Slonczewski resonances of a ²E band: a wrong solution and its repair

Problem

Model the ²E photoelectron band of NH₃ by one doubly degenerate vibration with linear Jahn–Teller coupling. Assume a vibrational quantum ħω = 0.2 eV and a dimensionless coupling k = 3. All numbers below belong to this model. Find the positions and widths of the resonances n = 0 to 4 on the upper potential sheet.

The attempt in section 2 is wrong. Sections 3 to 6 expose and repair it.

1. Premises and common formulas

Energies are in units of ħω, unless given in eV, and are counted from the conical intersection. Times are in units of 1/ω. With dimensionless mode coordinates x = ρ cos φ, y = ρ sin φ and Pauli matrices acting on the two electronic components,

H = −∇²/2 + ρ²/2 + k(xσ₁ + yσ₂).

The quantity j = L + σ₃/2 is conserved, where L is the vibrational angular momentum. The neutral molecule starts with L = 0, and the ionisation amplitude is taken as independent of x and y. The ion is therefore formed with |j| = 1/2.

Write the two components as ρ^(−1/2) exp[i(j ∓ 1/2)φ] times radial functions. These have centrifugal terms (j² ∓ j)/(2ρ²) and are coupled by kρ. Their sum and difference move in the potentials

V± = j²/(2ρ²) + ρ²/2 ± kρ,

coupled by −j/(2ρ²). The position of a resonance is defined here as a level of V₊ with this coupling omitted.

Positions. Put V₊ = j²/(2ρ²) + U(ρ) and v = √(2E). The semiclassical premise is that a range of ρ exists with vρ ≫ 1 and U ≪ E. There the regular solution is √ρ J_ν(vρ), a Bessel function of order ν = √(j² + 1/4), and it varies as cos(vρ − νπ/2 − π/4).

From this range outward the centrifugal term is dropped, so the momentum is p = √[2(E − U)]. The WKB solution that decays beyond the turning point ρ_t varies as cos(∫p dρ − π/4), with the integral taken from ρ to ρ_t. The two solutions match when

S(E) = π(n + γ), with γ = (1 + ν)/2 = 0.854, (1)

where S is ∫p dρ from 0 to ρ_t. The radial period is

T = 2 dS/dE. (2)

Widths. Once per period the motion passes the intersection. Treat the passage as a straight line at constant speed v with impact parameter b = |j|/v. The diabatic energies ±kvt then cross with coupling kb. The Landau–Zener probability of keeping the diabatic state, which means dropping to the lower sheet, is

P = exp[−2π(kb)²/(2kv)] = exp[−πkj²/(2E)^(3/2)]. (3)

Take the passages as independent and allow no return from the lower sheet. The survival probability is (1 − P)^(t/T) = exp(−Γt), so the full width is

Γ = −ln(1 − P)/T. (4)

2. The attempt (WRONG)

Line 1. The cone potential kρ + j²/(2ρ²) has its minimum at ρ₀ = (j²/k)^(1/3) = 0.437. Its value there is (3/2)(k|j|)^(2/3) = 1.97, and its local quantum, the square root of the curvature, is √3 k^(2/3)|j|^(−1/3) = 4.54.

Line 2. At ρ₀ the ratio of ρ²/2 to kρ is ρ₀/(2k) = 0.073. Therefore drop ρ²/2 and use U = kρ for all levels.

Line 3. Then ρ_t = E/k and S = (2E)^(3/2)/(3k). With the subscript c for the pure cone, (1) and (2) give

E_c = (1/2)[3πk(n + γ)]^(2/3), T_c = 2√(2E_c)/k.

Line 4. Equations (3) and (4) complete the wrong answer:

n | E_c (eV) | T_c | P_c | Γ_c (eV)
0 | 0.835 | 1.93 | 0.907 | 0.247
1 | 1.400 | 2.49 | 0.956 | 0.250
2 | 1.867 | 2.88 | 0.971 | 0.246
3 | 2.281 | 3.18 | 0.979 | 0.241
4 | 2.661 | 3.44 | 0.983 | 0.237

3. The symptom

The last levels lie too close together for this Hamiltonian. On the way out, p falls from v to 0 under a force of magnitude

dU/dρ = k + ρ = √(k² + 2U) = √(k² + v² − p²).

With both integrals taken from p = 0 to v,

T = 2∫dp/√(k² + v² − p²) < 2∫dp/√(v² − p²) = π.

Between neighbouring levels S grows by π, with slope T/2 < π/2. Every spacing must therefore exceed 2ħω = 0.400 eV.

The attempt breaks both bounds. Its periods for n = 3 and n = 4 exceed π, and these two levels are 0.379 eV apart.

4. The faulty line

Line 2 is at fault. It compares the two terms at the minimum, but the action integral extends to the turning point, and the ratio ρ/(2k) grows along the way. At the attempt's own turning point the ratio is

η = E_c/(2k²) = (1/4)[3π(n + γ)/k²]^(2/3).

This is 0.23 for n = 0 and 0.74 for n = 4. Dropping ρ²/2 requires η ≪ 1, which the test at ρ₀ does not establish. Lines 3 and 4 inherit the fault.

5. The mended derivation

Keep U = kρ + ρ²/2. With z = ρ + k and R² = v² + k², the momentum is p = √(R² − z²), and z runs from k to R. Since arccos(k/R) = arctan(v/k), the level condition (1) becomes

S = (1/2)[(v² + k²) arctan(v/k) − kv] = π(n + γ). (5)

Differentiation gives dS/dv = v arctan(v/k). With dE = v dv, equation (2) yields

T = 2 arctan(v/k). (6)

S rises monotonically from zero, so (5) has one root for each n. The term ρ²/2 is common to both sheets and vanishes at the intersection. It changes neither the gap 2kρ nor the relation v = √(2E), so (3) keeps its form and is evaluated at the corrected energy:

Γ = −ln{1 − exp[−πkj²/(2E)^(3/2)]} / [2 arctan(√(2E)/k)]. (7)

The mended answer follows. The last column, E_d, checks the positions without the semiclassical premise. It comes from diagonalising the radial Hamiltonian with potential V₊ in the 20 lowest eigenfunctions of its k = 0 form.

n | E (eV) | T | P | Γ (eV) | E_d (eV)
0 | 0.929 | 1.59 | 0.920 | 0.319 | 0.941
1 | 1.650 | 1.87 | 0.965 | 0.360 | 1.655
2 | 2.294 | 2.02 | 0.979 | 0.381 | 2.297
3 | 2.899 | 2.12 | 0.985 | 0.395 | 2.902
4 | 3.480 | 2.20 | 0.989 | 0.407 | 3.482

E and E_d agree within 2 percent. Every period is below π, and the last spacing is now 0.581 eV. As k → 0, equation (5) becomes πE/2 = π(n + γ), which gives the radial oscillator levels E = 2n + 1 + ν.

6. Size of the error

For v ≪ k, expansion of (5) gives

S = [v³/(3k)][1 − v²/(5k²) + …].

Setting this equal to the pure-cone action (2E_c)^(3/2)/(3k) and solving for E gives

E = E_c(1 + 8η/15 + …).

The pure cone is thus the limit k² ≫ 3π(n + γ). By the leading correction, holding the shift of even the lowest level to 1 percent takes k ≈ 20.

For k = 3, the attempt falls short of (5) and (7) by the following amounts. Percentages refer to the mended values.

n | E − E_c (eV) | position too low by (%) | width too small by (%)
0 | 0.093 | 10 | 23
1 | 0.249 | 15 | 30
2 | 0.427 | 19 | 35
3 | 0.618 | 21 | 39
4 | 0.819 | 24 | 42

By (4), the error in the width splits into two factors:

Γ_c/Γ = (T/T_c) × [ln(1 − P_c)/ln(1 − P)].

They are 0.82 and 0.94 for n = 0, and 0.64 and 0.91 for n = 4. In both cases the overlong period causes the larger part of the error.

The attempt also reverses the trend: its widths fall from n = 1 to n = 4, whereas the mended widths rise. Its n = 4 resonance is misplaced by more than a whole level spacing and lies below the mended n = 3 resonance.

Compared with the mended positions from (5), the attempt's E_c falls ever further behind, by 0.093 eV at n = 0 and 0.819 eV at n = 4. The figure draws both with n treated as continuous, for k = 3 and ħω = 0.2 eV. The diagonalised levels E_d follow the mended curve, while the attempt's curve ends below the horizontal line that marks the mended n = 3 level.

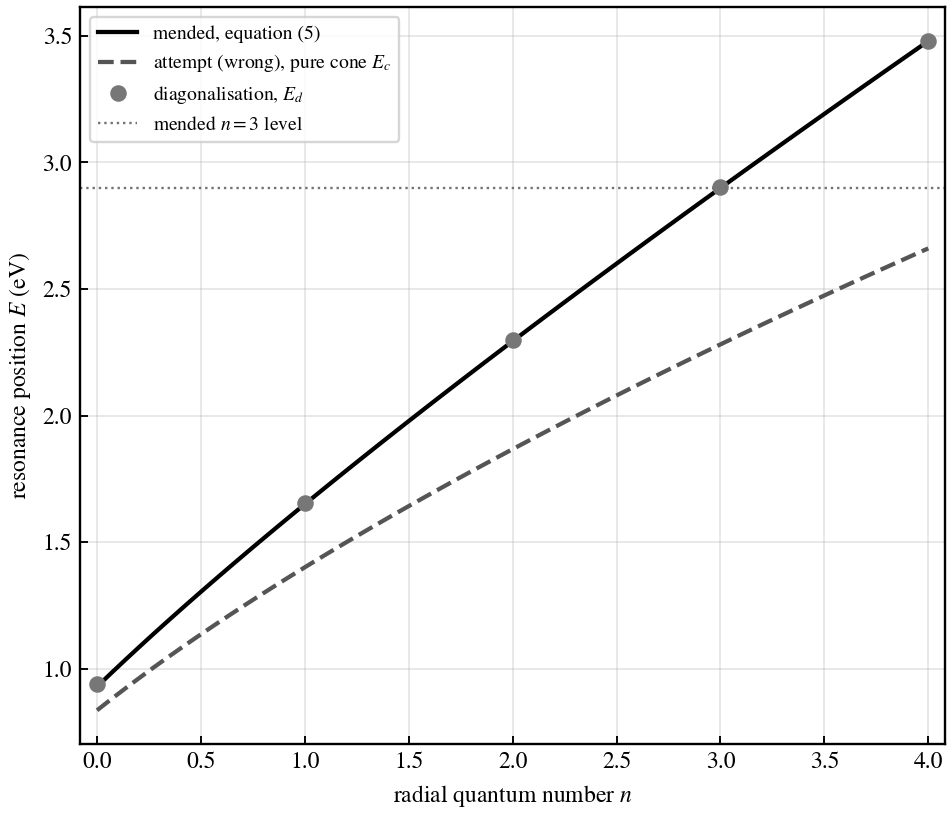

